# Bare–screened vertex rule and overscreening in jellium

## Statement

**Model and conventions.** Electrons of charge $-e$, mass $m$ and mean density $n$ form an unpolarised gas at zero temperature. The ions, each of charge $Ze$ and mass $M$, are smeared into a continuous medium of charge density $en$ and mass density $\rho=nM/Z$. This medium has no forces other than Coulomb forces. SI units are used, with

$$v(q)=\frac{e^2}{\varepsilon_0q^2},\qquad f(\mathbf q)=V^{-1/2}\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}f(\mathbf r)$$

for any field $f$ in the volume $V$, and $q\neq0$. The electrons are treated in the random-phase approximation (RPA). Their non-interacting density response $\chi_0(q)$, defined as density per potential energy, is taken at zero frequency under the premise $\omega\ll qv_F$. It is negative, and

$$\epsilon(q)=1-v(q)\chi_0(q).$$

**Vertex rule.** With the bare coupling $g_b$ and the screened coupling $g=g_b/\epsilon$, the phonon self-energy has one vertex of each kind:

$$\Pi=g_b\,\chi_0\,g=\frac{g_b^2\chi_0}{\epsilon}.$$

**Consequence.** The longitudinal mode obeys

$$\omega^2=\frac{\Omega_p^2}{\epsilon(q)},\qquad \Omega_p^2=\frac{nZe^2}{\varepsilon_0M},$$

and for $q\to0$ it is a sound wave with the Bohm–Staver speed

$$s=v_F\sqrt{\frac{Zm}{3M}}.$$

**Miscounted vertices.** Two screened vertices give $\omega^2=\Omega_p^2[1+(1-\epsilon)/\epsilon^2]$, which has no acoustic mode. Two bare vertices give $\omega^2=\Omega_p^2(2-\epsilon)$, which is unstable wherever $\epsilon>2$.

## A wrong attempt

**This derivation is wrong, and so is its answer.** It uses the correct vertex rule but a wrong bare frequency.

*W1.* Without screening, the positive medium of charge density $en$ oscillates at the plasma frequency
$$\omega_p^2=\frac{ne^2}{\varepsilon_0m}.$$

*W2.* The squared bare coupling to this mode is $g_b^2=v\hbar\omega_p/2$.

*W3.* One bare and one screened vertex give
$$\omega^2=\omega_p^2+\frac{2\omega_p}{\hbar}\frac{g_b^2\chi_0}{\epsilon}=\omega_p^2\left(1+\frac{v\chi_0}{\epsilon}\right)=\frac{\omega_p^2}{\epsilon}.$$

*W4.* At long wavelength $\epsilon\to k_{TF}^2/q^2$ with $k_{TF}^2=3\omega_p^2/v_F^2$, so that
$$s_{\text{wrong}}=\frac{\omega_p}{k_{TF}}=\frac{v_F}{\sqrt3}\qquad\text{(wrong)}.$$

## The symptom

The ion mass is absent from the answer. Let $M\to\infty$ at fixed $n$ and $Z$. The Coulomb force on a given displacement of the ions stays finite, their acceleration tends to zero, and the frequency of their motion must vanish. The speed $v_F/\sqrt3$ does not change at all.

A second sign is internal. The attempt used the static response, whose premise is $\omega\ll qv_F$. Its own answer has $\omega/(qv_F)=1/\sqrt3$, which is not small compared with 1.

## The faulty line

The fault is in W1. The restoring force per unit volume and unit displacement is $n^2e^2/\varepsilon_0$, which is the same for either charged medium. W1 divides it by the mass density $nm$ of the electrons. The moving medium is made of ions, so the divisor must be $\rho=nM/Z$:

$$\frac{n^2e^2}{\varepsilon_0}\,\frac{Z}{nM}=\frac{nZe^2}{\varepsilon_0M}=\Omega_p^2=\frac{Zm}{M}\,\omega_p^2.$$

W2 and W3 become correct when $\omega_p$ is replaced by $\Omega_p$. In W4 the replacement applies to the numerator $\omega_p$ alone. The screening wave number $k_{TF}$ belongs to the electrons and keeps their plasma frequency.

## Mended derivation

**1. Bare ionic mode.** Write the Fourier components of the longitudinal displacement as $\mathbf u(\mathbf q)=i\hat{\mathbf q}\,Q_q$. Since $\mathbf u(\mathbf r)$ is real, $Q_q^*=Q_{-q}$. To first order the ionic charge density changes by $-en\nabla\cdot\mathbf u$. In units of $e$ this is

$$n_i(\mathbf q)=nqQ_q.$$

The energy of the medium is therefore

$$\frac12\sum_{\mathbf q}\left[\rho|\dot Q_q|^2+v\,n^2q^2|Q_q|^2\right].$$

The ratio of the two coefficients is $vn^2q^2/\rho=\Omega_p^2$, with the ionic mass in the denominator.

**2. Bare coupling.** Let $n_e(\mathbf q)$ be the change of the electron number density. Electrons and ions attract each other, so their interaction energy is

$$-\sum_{\mathbf q}v\,nq\,Q_q^*\,n_e(\mathbf q).$$

Quantisation gives $Q_q=\sqrt{\hbar/(2\rho\Omega_p)}\,(b_{\mathbf q}+b^\dagger_{-\mathbf q})$. The coefficient that multiplies the phonon operator and $n_e$ is

$$g_b=-v\,nq\sqrt{\frac{\hbar}{2\rho\Omega_p}},\qquad g_b^2=\frac{v\hbar}{2\Omega_p}\,\frac{vn^2q^2}{\rho}=\frac{v\hbar\Omega_p}{2}.$$

**3. One bare and one screened vertex.** An applied potential energy $U$ acts on the electrons together with the potential energy of the density it induces. In RPA

$$n_e=\chi_0(U+v\,n_e)\quad\Longrightarrow\quad n_e=\chi U,\qquad \chi=\frac{\chi_0}{1-v\chi_0}=\frac{\chi_0}{\epsilon}.$$

The phonon self-energy is $\Pi=g_b^2\chi$, because a bare coupling stands at each end of the full electronic response. The factor $1/\epsilon$ occurs once. Assigned to one end, it turns that vertex into $g=g_b/\epsilon$ and leaves the other bare:

$$\Pi=g_b\,\chi_0\,g.$$

The equation of motion shows the same structure:

$$\rho\ddot Q_q=-\rho\Omega_p^2Q_q+v\,nq\,n_e,\qquad n_e=\frac{\chi_0}{\epsilon}\,(-v\,nq\,Q_q).$$

The electrons respond to the screened potential of the ions. The density they form then pulls on the ions through the bare $v$.

**4. Mode frequency.** The bare retarded phonon propagator is $D_0=2\Omega_p/[\hbar(\omega^2-\Omega_p^2)]$. The Dyson equation $D^{-1}=D_0^{-1}-\Pi$ puts the pole of $D$ at

$$\omega^2=\Omega_p^2+\frac{2\Omega_p}{\hbar}\Pi=\Omega_p^2\left(1+\frac{v\chi_0}{\epsilon}\right).$$

Since $v\chi_0=1-\epsilon$, the bracket equals $1/\epsilon$, and $\omega^2=\Omega_p^2/\epsilon$. Inserting $n_e$ into the equation of motion of step 3 gives the same frequency.

**5. Static response.** For free electrons, with $f_{\mathbf k}$ the occupation, $E_{\mathbf k}=\hbar^2k^2/2m$ and a principal value understood,

$$\chi_0(q)=4\int\frac{d^3k}{(2\pi)^3}\,\frac{f_{\mathbf k}}{E_{\mathbf k}-E_{\mathbf k+\mathbf q}}.$$

The factor 4 contains the spin and the two equal terms from $f_{\mathbf k}$ and $f_{\mathbf k+\mathbf q}$. The angular integral, followed by the substitutions $k=k_Ft$ and $q=2k_Fx$, gives $\chi_0=-N_FF(x)$ with

$$N_F=\frac{mk_F}{\pi^2\hbar^2}=\frac{3n}{mv_F^2},$$

$$F(x)=\frac1{2x}\int_0^1 t\,\ln\left|\frac{x+t}{x-t}\right|dt=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|.$$

The integrand is positive for $0<t<1$, apart from its integrable singularity. Hence $F>0$ and $\epsilon>1$. With $k_{TF}^2=e^2N_F/\varepsilon_0$,

$$\epsilon(q)=1+\frac{k_{TF}^2}{q^2}\,F\!\left(\frac{q}{2k_F}\right).$$

**6. Sound speed.** As $q\to0$, $F\to1$ and $\epsilon q^2\to k_{TF}^2$. Hence

$$s^2=\frac{\Omega_p^2}{k_{TF}^2}=\frac{nZe^2}{\varepsilon_0M}\,\frac{\varepsilon_0mv_F^2}{3ne^2}=\frac{Zm}{3M}\,v_F^2.$$

The ion mass is back, and $s\to0$ for $M\to\infty$. This removes the symptom.

**7. What the miscounts do.** Put $y=v\chi_0$ and expand formally in powers of $v$. The correct self-energy contains

$$\frac1{1-y}=1+y+y^2+\dots,$$

so each chain of electron bubbles enters once. Two screened vertices contain instead

$$\frac1{(1-y)^2}=1+2y+3y^2+\dots,$$

so a chain with $k$ Coulomb lines enters $k+1$ times. This is overscreening. The resulting squared frequency is

$$\Omega_p^2\left(1-\frac1\epsilon+\frac1{\epsilon^2}\right)=\Omega_p^2\left[\frac34+\left(\frac1\epsilon-\frac12\right)^2\right]\ge\frac34\,\Omega_p^2.$$

It tends to $\Omega_p^2$ for $q\to0$, so the electrons no longer soften the long waves into sound.

Two bare vertices joined by $\chi_0$ alone keep the first term of the series. They give $\Omega_p^2(1+v\chi_0)=\Omega_p^2(2-\epsilon)$. Since $\epsilon$ diverges for $q\to0$, this squared frequency is negative at long wavelength, and the amplitude grows exponentially in time.

## Size of the error for sodium

The jellium model of sodium takes $r_s=$ 3.93, the ion mass $M=$ 22.990 amu and an assumed $Z=$ 1. The density follows from $n=3/[4\pi(r_sa_0)^3]$, with $a_0$ the Bohr radius. The Fermi wave number is $k_F=(3\pi^2n)^{1/3}$, and $v_F=\hbar k_F/m$ is 1070 km/s.

| Quantity | Wrong attempt | Mended derivation |
|---|---:|---:|
| Bare mode energy (meV) | 6050 | 29.6 |
| Sound speed (km/s) | 617 | 3.01 |
| Sound speed divided by $v_F$ | 0.577 | 0.00282 |

The slip multiplies the sound speed by

$$\frac{s_{\text{wrong}}}{s}=\sqrt{\frac{M}{Zm}},$$

which is 205 here. The squared frequency is too large by a factor of 4.19 × 10⁴. Both factors hold at every $q$ within the static formula, because the two calculations divide by the same $\epsilon(q)$. The mended speed is less than one hundredth of $v_F$, in keeping with the static premise at long wavelength.

The vertex miscounts are a separate error. With the correct $\Omega_p$, the same model gives these values of $\omega^2/\Omega_p^2$:

| $q/k_F$ | One bare, one screened | Two screened | Two bare |
|---:|---:|---:|---:|
| 0.2 | 0.0152 | 0.985 | −64.0 |
| 0.5 | 0.0892 | 0.919 | −9.21 |
| 1 | 0.296 | 0.792 | −1.38 |

At all three wave numbers the two bare vertices give an unstable mode, while the correct rule gives a stable one.

Step 7 is illustrated by plotting $\omega^2/\Omega_p^2$ against $q/k_F$ for the correct rule and for two screened vertices, with $r_s=$ 3.93 held fixed. Towards long wavelength the correct curve falls to zero, as a sound wave requires. The overscreened curve never drops below 3/4 and rises back towards 1.

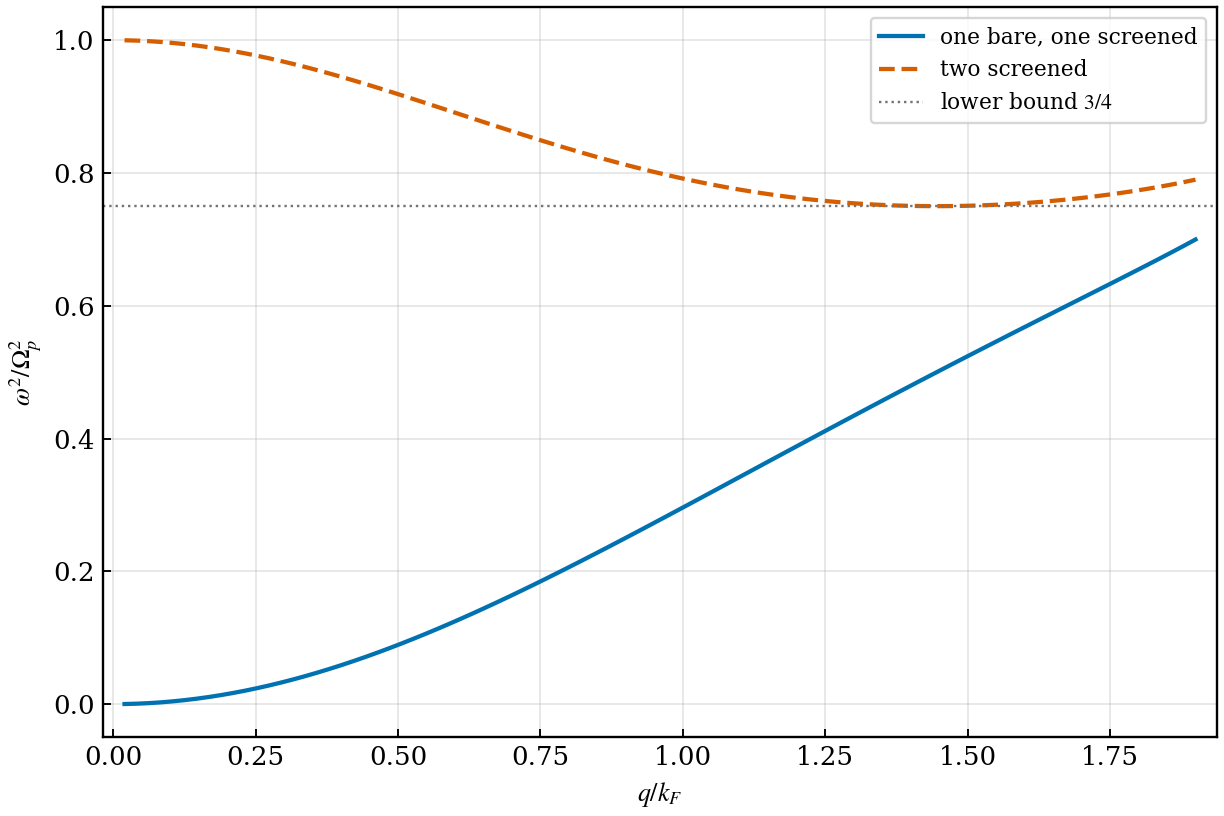

